## Effective dipole charge of a recoiling two-body atom

### Premises

We set $\hbar=c=1$ and use rationalised charges, with $e>0$ and $\alpha=e^2/4\pi$. A lepton of mass $m$ and charge $-e$ at $\mathbf r_1$ is bound to a nucleus of mass $M$ and charge $Ze$ at $\mathbf r_2$. The total mass, reduced mass, Bohr radius and Rydberg energy are

$$M_t=m+M,\qquad \mu=\frac{mM}{M_t},\qquad r_B=\frac{1}{\mu Z\alpha},\qquad \mathcal E=\tfrac12\mu(Z\alpha)^2 .$$

The derivation rests on four premises, none of which restricts $m/M$.

1. Both particles are spinless point charges in nonrelativistic motion, $Z\alpha\ll1$, and $m$ and $M$ are their observed masses.
2. The transverse field contains modes of frequency $\omega=|\mathbf k|$ up to a cutoff $K$, with $\mathcal E\ll K\ll1/r_B$. The initial state has a size of order $r_B$, and the field at either particle is replaced by the field at the centre of mass (dipole approximation).
3. The atom is initially at rest. The kinetic energy $\omega^2/2M_t$ that it receives from a photon is dropped beside $\omega$, their ratio being at most $K/2M_t\ll1$.
4. The coupling to the transverse field is kept to order $e^2$ in rates and energies.

### The coupling of the internal motion

In the Coulomb gauge, with $H_f$ the free-field Hamiltonian,

$$H=\frac{[\mathbf p_1+e\mathbf A(\mathbf r_1)]^2}{2m}+\frac{[\mathbf p_2-Ze\mathbf A(\mathbf r_2)]^2}{2M}-\frac{Z\alpha}{|\mathbf r_1-\mathbf r_2|}+H_f ,$$

$$\mathbf A(\mathbf x)=\sum_\lambda\int_{\omega<K}\frac{d^3k}{\sqrt{2\omega(2\pi)^3}}\;\boldsymbol\epsilon_{\mathbf k\lambda}\left(c_{\mathbf k\lambda}e^{i\mathbf k\cdot\mathbf x}+c^\dagger_{\mathbf k\lambda}e^{-i\mathbf k\cdot\mathbf x}\right).$$

The two polarisation vectors are real, orthonormal and perpendicular to $\mathbf k$, and $[c_{\mathbf k\lambda},c^\dagger_{\mathbf k'\lambda'}]=\delta_{\lambda\lambda'}\delta^3(\mathbf k-\mathbf k')$. The $\mathbf A^2$ terms change the photon number by zero or two, and their vacuum expectation value is independent of position. At order $e^2$ they therefore add the same constant to every level and do not contribute to one-photon emission. Since $\nabla\cdot\mathbf A=0$, the remaining interaction is

$$H_1=\frac em\,\mathbf A(\mathbf r_1)\cdot\mathbf p_1-\frac{Ze}{M}\,\mathbf A(\mathbf r_2)\cdot\mathbf p_2 . \tag{1}$$

Introduce $\mathbf R=(m\mathbf r_1+M\mathbf r_2)/M_t$ and $\mathbf r=\mathbf r_1-\mathbf r_2$, with conjugate momenta $\mathbf P$ and $\mathbf p$. The chain rule gives

$$\mathbf p_1=\frac m{M_t}\mathbf P+\mathbf p,\qquad \mathbf p_2=\frac M{M_t}\mathbf P-\mathbf p .$$

The mixed terms cancel in the kinetic energy, so the uncoupled atom has the Hamiltonian $\mathbf P^2/2M_t+H_0$, where $H_0=\mathbf p^2/2\mu+V$ and $V=-Z\alpha/r$. With premise 2, Eq. (1) becomes

$$H_1=eg\,\mathbf A(\mathbf R)\cdot\mathbf p-\frac{(Z-1)e}{M_t}\,\mathbf A(\mathbf R)\cdot\mathbf P,\qquad g=\frac1m+\frac ZM . \tag{2}$$

The two parts of $g$ add because the particles have both opposite charges and opposite internal momenta. The second term of Eq. (2) vanishes on the initial state, which has $\mathbf P=0$. After emission the atom has $\mathbf P=-\mathbf k$, and the term vanishes for reabsorption of that photon as well, because $\boldsymbol\epsilon_{\mathbf k\lambda}\cdot\mathbf k=0$.

The first term is the coupling of a single particle of mass $\mu$ and charge $-qe$, where

$$\boxed{\,q=\mu g=\frac{M+Zm}{M_t}=1+(Z-1)\frac{m}{m+M}\,} \tag{3}$$

The same effective charge appears in the electric dipole moment about the centre of mass. From $\mathbf r_1-\mathbf R=(M/M_t)\mathbf r$ and $\mathbf r_2-\mathbf R=-(m/M_t)\mathbf r$,

$$\mathbf d=-e(\mathbf r_1-\mathbf R)+Ze(\mathbf r_2-\mathbf R)=-qe\,\mathbf r .$$

For $Z=1$, Eq. (3) gives $q=1$ at any mass ratio.

### Electric dipole rates

Let $|a\rangle$ and $|b\rangle$ be eigenstates of $H_0$, and write $\Delta_b=E_b-E_a$ and $\mathbf p_{ba}=\langle b|\mathbf p|a\rangle$. By Eq. (2), the amplitude for $a\to b$ with emission of one photon is $eg\,\boldsymbol\epsilon_{\mathbf k\lambda}\cdot\mathbf p_{ba}/\sqrt{2\omega(2\pi)^3}$. The polarisation sum projects perpendicular to $\mathbf k$, and the angular integral gives

$$\sum_\lambda\int d\Omega\,|\boldsymbol\epsilon_{\mathbf k\lambda}\cdot\mathbf p_{ba}|^2=\frac{8\pi}{3}|\mathbf p_{ba}|^2 .$$

The squared amplitude summed over the modes in $d\omega$ is then

$$\frac{e^2g^2\,\omega^2d\omega}{2\omega(2\pi)^3}\,\frac{8\pi}{3}|\mathbf p_{ba}|^2=\frac{2\alpha}{3\pi}g^2|\mathbf p_{ba}|^2\,\omega\,d\omega . \tag{4}$$

For $E_b<E_a$, the golden rule multiplies this by $2\pi\delta(\omega+\Delta_b)$ and integrates over $\omega$. With $\mathbf p=i\mu[H_0,\mathbf r]$, which implies $|\mathbf p_{ba}|=\mu|\Delta_b||\mathbf r_{ba}|$, the rate is

$$\Gamma_{a\to b}=\frac{4\alpha}{3}g^2|\Delta_b||\mathbf p_{ba}|^2=\frac{4\alpha}{3}q^2|\Delta_b|^3|\mathbf r_{ba}|^2 .$$

To extract the mass dependence, put $\mathbf r=r_B\boldsymbol\rho$. Then $H_0=\mathcal E(-\nabla_\rho^2-2/\rho)$, so the numbers

$$x_b=\Delta_b/\mathcal E,\qquad w_b=r_B^2|\mathbf p_{ba}|^2$$

are independent of $m$, $M$ and $Z$. In terms of them,

$$\Gamma_{a\to b}=\tfrac23\,\alpha(Z\alpha)^4\,\mu q^2\,|x_b|\,w_b . \tag{5}$$

As $M\to\infty$ at fixed $m$ and $Z$, $\mu q^2\to m$. Every E1 rate is thus related to its infinite-mass value $\Gamma^\infty$ by the same factor:

$$\boxed{\,\frac{\Gamma}{\Gamma^\infty}=\eta=\frac\mu m\left[1+(Z-1)\frac{m}{m+M}\right]^2} \tag{6}$$

With $\xi=m/M$ this is $\eta=(1+Z\xi)^2/(1+\xi)^3=1+(2Z-3)\xi+O(\xi^2)$. To first order in $\xi$, recoil lowers the rates for $Z=1$ and raises them for $Z\ge2$.

The rates for $Z=1$ stay below their infinite-mass values at every mass ratio, whereas those for $Z\ge2$ first rise to a maximum that grows with $Z$. The curves show the factor $\eta$ of Eq. (6) against $\xi$ at fixed $m$, for $Z=1$ to $4$. At large $\xi$ the effective charge saturates at $q=Z$ while the reduced mass keeps decreasing, so every curve eventually falls below unity, as $Z^2/\xi$.

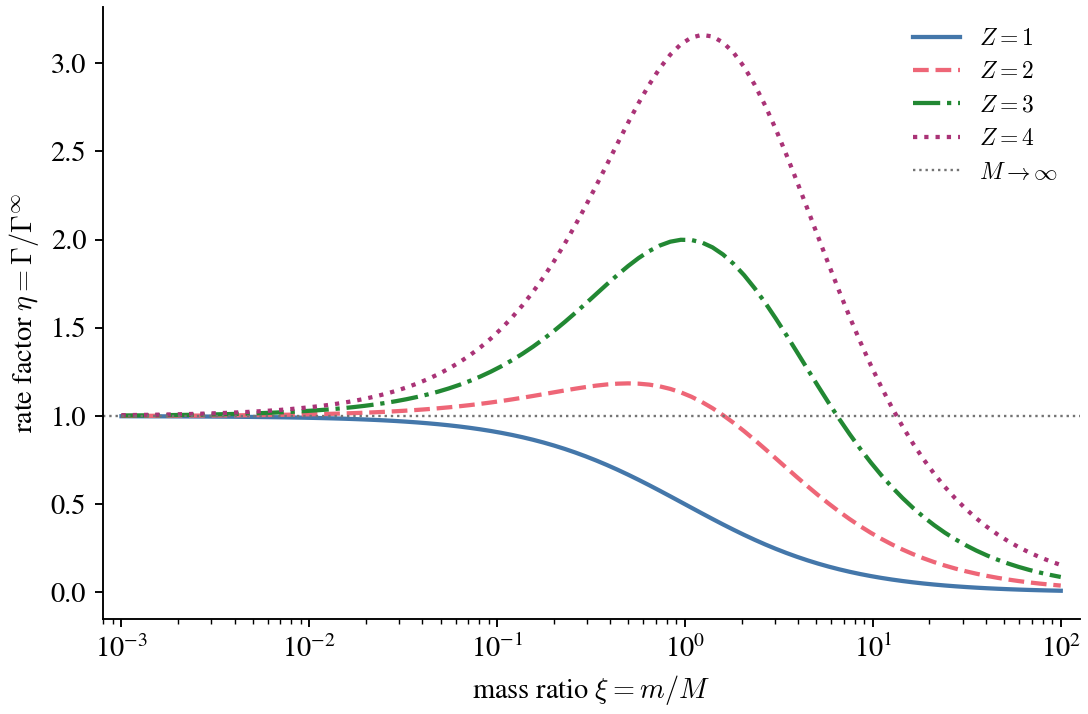

### The level shift

Second-order perturbation theory divides Eq. (4) by $-(\Delta_b+\omega)$ and sums over the intermediate states, continuum included:

$$\delta E_a=-\frac{2\alpha}{3\pi}g^2\sum_b|\mathbf p_{ba}|^2\int_0^K\frac{\omega\,d\omega}{\Delta_b+\omega}. \tag{7}$$

For $\Delta_b<0$ the integral is a principal value. We split the integrand as $1-\Delta_b/(\Delta_b+\omega)$. By completeness, the first part contributes

$$-\frac{2\alpha K}{3\pi}\left(\frac1{m^2}+\frac{2Z}{mM}+\frac{Z^2}{M^2}\right)\langle\mathbf p^2\rangle_a . \tag{8}$$

The first and third terms are the changes of $\mathbf p_1^2/2m$ and $\mathbf p_2^2/2M$ under the mass shifts $\delta m=4\alpha K/3\pi$ and $\delta M=Z^2\delta m$. These shifts are already contained in the observed masses of premise 1, so the two terms must be subtracted.

The middle term is an interaction between the particles. If a photon passes from one particle to the other through Eq. (1), with the energy denominator replaced by $-\omega$, the two time orderings sum to the instantaneous magnetic interaction

$$H_{\rm mag}=\frac{Ze^2}{mM}\int\frac{d^3k}{(2\pi)^3}\,\frac{e^{i\mathbf k\cdot\mathbf r}}{\omega^2}\,\mathbf p_{1\perp}\cdot\mathbf p_{2\perp},$$

where $\perp$ denotes the part perpendicular to $\mathbf k$. For $\omega<K$, with $e^{i\mathbf k\cdot\mathbf r}\to1$ and $\mathbf p_1=-\mathbf p_2=\mathbf p$, this equals $-4Z\alpha K\mathbf p^2/(3\pi mM)$, which reproduces the middle term. We assign it to $H_{\rm mag}$ and define the radiative shift $\Delta E_a$ as Eq. (7) minus Eq. (8). The frequency integral then gives

$$\Delta E_a=\frac{2\alpha}{3\pi}g^2\sum_b|\mathbf p_{ba}|^2\Delta_b\ln\frac{K+\Delta_b}{|\Delta_b|}. \tag{9}$$

Dropping terms that vanish as $K/\mathcal E\to\infty$, we replace the logarithm by $\ln(K/\mathcal E)-\ln|x_b|$.

The coefficient of $\ln(K/\mathcal E)$ follows from a double commutator. For a state with quantum numbers $n,l$, we use $[H_0,\mathbf p]=i\nabla V$, $\nabla^2V=4\pi Z\alpha\,\delta^3(\mathbf r)$ and the Coulomb density at the origin, $|\psi_a(0)|^2=\delta_{l0}/(\pi n^3r_B^3)$:

$$\sum_b|\mathbf p_{ba}|^2\Delta_b=\tfrac12\sum_j\big\langle[p_j,[H_0,p_j]]\big\rangle_a=\tfrac12\langle\nabla^2V\rangle_a=\frac{2(Z\alpha)^4\mu^3}{n^3}\,\delta_{l0}.$$

Since $\mathcal E/r_B^2=(Z\alpha)^4\mu^3/2$, this reads $\sum_bw_bx_b=4\delta_{l0}/n^3$. The remaining sum defines the Bethe logarithm,

$$\ln k_0(n,l)=\frac{n^3}{4}\sum_bw_bx_b\ln|x_b| , \tag{10}$$

in which states with $x_b=0$ contribute zero. Because energies are referred to the reduced-mass Rydberg energy $\mathcal E$, it is independent of $m$, $M$ and $Z$. Equation (9) becomes

$$\Delta E_{nl}=\frac{4\alpha}{3\pi}(Z\alpha)^4\frac{\mu^3}{n^3}\,g^2\left[\delta_{l0}\ln\frac K{\mathcal E}-\ln k_0(n,l)\right].$$

This is the shift due to the modes below $K$. Its cutoff-independent part is the Bethe-logarithm term

$$\boxed{\,\Delta E^{\rm B}_{nl}=-\frac{4\alpha}{3\pi}(Z\alpha)^4\frac{\mu^3}{n^3}\left(\frac1m+\frac ZM\right)^2\ln k_0(n,l)\,} \tag{11}$$

One factor $g$ comes from emission and one from absorption. In the expanded square, $1/m^2$ is therefore the lepton self-energy, $2Z/mM$ the photon exchange in both directions, and $Z^2/M^2$ the nuclear self-energy. The three pieces share one Bethe logarithm because both vertices are multiples of the same operator $\mathbf p$, and they stand in the ratio $1:2Z\xi:(Z\xi)^2$. Since $\mu^3g^2=\mu q^2$, their sum is the infinite-mass term multiplied by the factor $\eta$ of Eq. (6).

### Matrix elements for the Lyman series

The operator $\mathbf p$ connects the $1s$ state, with radial function $R_{1s}=2e^{-\rho}$, to $p$ states. Summed over the three magnetic substates, $w=\left|\int_0^\infty R_p\,R_{1s}'\,\rho^2d\rho\right|^2$. The bound Coulomb functions of principal quantum number $\nu$, and the continuum functions normalised to $\delta(\kappa-\kappa')$, are

$$R_{\nu p}=\frac23\sqrt{\frac{\nu^2-1}{\nu^5}}\;\rho\,e^{-\rho/\nu}\,{}_1F_1(2-\nu;4;2\rho/\nu),$$

$$R_{\kappa p}=\frac13\sqrt{2\kappa(1+\kappa^2)\left(1+\coth\frac\pi\kappa\right)}\;\rho\,e^{-i\kappa\rho}\,{}_1F_1(2+i/\kappa;4;2i\kappa\rho).$$

Their excitation energies are $x_\nu=1-1/\nu^2$ and $x_\kappa=1+\kappa^2$. Both radial integrals are cases of the Laplace transform

$$\int_0^\infty\rho^3e^{-s\rho}\,{}_1F_1(\beta;4;t\rho)\,d\rho=\frac{6}{s^4}\left(1-\frac ts\right)^{-\beta},$$

valid for $\operatorname{Re}s>0$ and $\operatorname{Re}(s-t)>0$. For bound states $1-t/s=(\nu-1)/(\nu+1)=e^{-2\operatorname{artanh}(1/\nu)}$, and in the continuum $1-t/s=e^{-2i\arctan\kappa}$. Hence

$$w_\nu=\frac{64\nu^3}{(\nu^2-1)^3}\,e^{-4\nu\operatorname{artanh}(1/\nu)},\qquad w_\kappa=\frac{32\kappa\,[1+\coth(\pi/\kappa)]}{(1+\kappa^2)^3}\,e^{-4(\arctan\kappa)/\kappa}.$$

By rotational symmetry each substate of $\nu p$ carries one third of $w_\nu$, so Eqs. (5) and (10) give

$$\Gamma_{\nu p\to1s}=\tfrac29\,\alpha(Z\alpha)^4\mu q^2x_\nu w_\nu , \tag{12}$$

$$\ln k_0(1,0)=\frac14\left[\sum_{\nu\ge2}w_\nu x_\nu\ln x_\nu+\int_0^\infty w_\kappa x_\kappa\ln x_\kappa\,d\kappa\right].$$

Numerical evaluation, with the sum carried through $\nu=100$, yields $\ln k_0(1,0)=$ 2.9841.

### Numerical illustration: muonic lithium

We model muonic lithium as two point charges with $Z=$ 3 and no electrons. The assumed masses are $m=$ 207 $m_e$ and $M=$ 7 u, and the results are those of this model. Ordinary units are restored by multiplying $\mathcal E$ and the energy of Eq. (11) by $c^2$, and the rate of Eq. (12) by $c^2/\hbar$.

The mass ratio is $\xi=$ 0.01622, which gives $\mu/m=$ 0.98404, $q=$ 1.0319 and $\eta=$ 1.0479. The reduced mass by itself would lower the rates by 1.6%; with the effective charge they rise by 4.8%. The Lyman photons have energy $\mathcal Ex_\nu$, so the dipole parameter $\omega r_B$ stays below $Z\alpha/2=$ 0.011. Equation (12) gives the following rates.

| Line | Photon energy (keV) | $\Gamma^\infty$ (s⁻¹) | $\Gamma$ (s⁻¹) |
|---|---|---|---|
| $2p\to1s$ | 18.71 | 1.051 × 10¹³ | 1.101 × 10¹³ |
| $3p\to1s$ | 22.17 | 2.806 × 10¹² | 2.940 × 10¹² |
| $4p\to1s$ | 23.38 | 1.144 × 10¹² | 1.199 × 10¹² |

For the common lower level $1s$, Eq. (11) contains -214.0 meV from the lepton self-energy, -20.8 meV from exchange and -0.5 meV from the nuclear self-energy. The whole Bethe-logarithm term is -235.3 meV, which is $\eta$ times the infinite-mass value of -224.5 meV.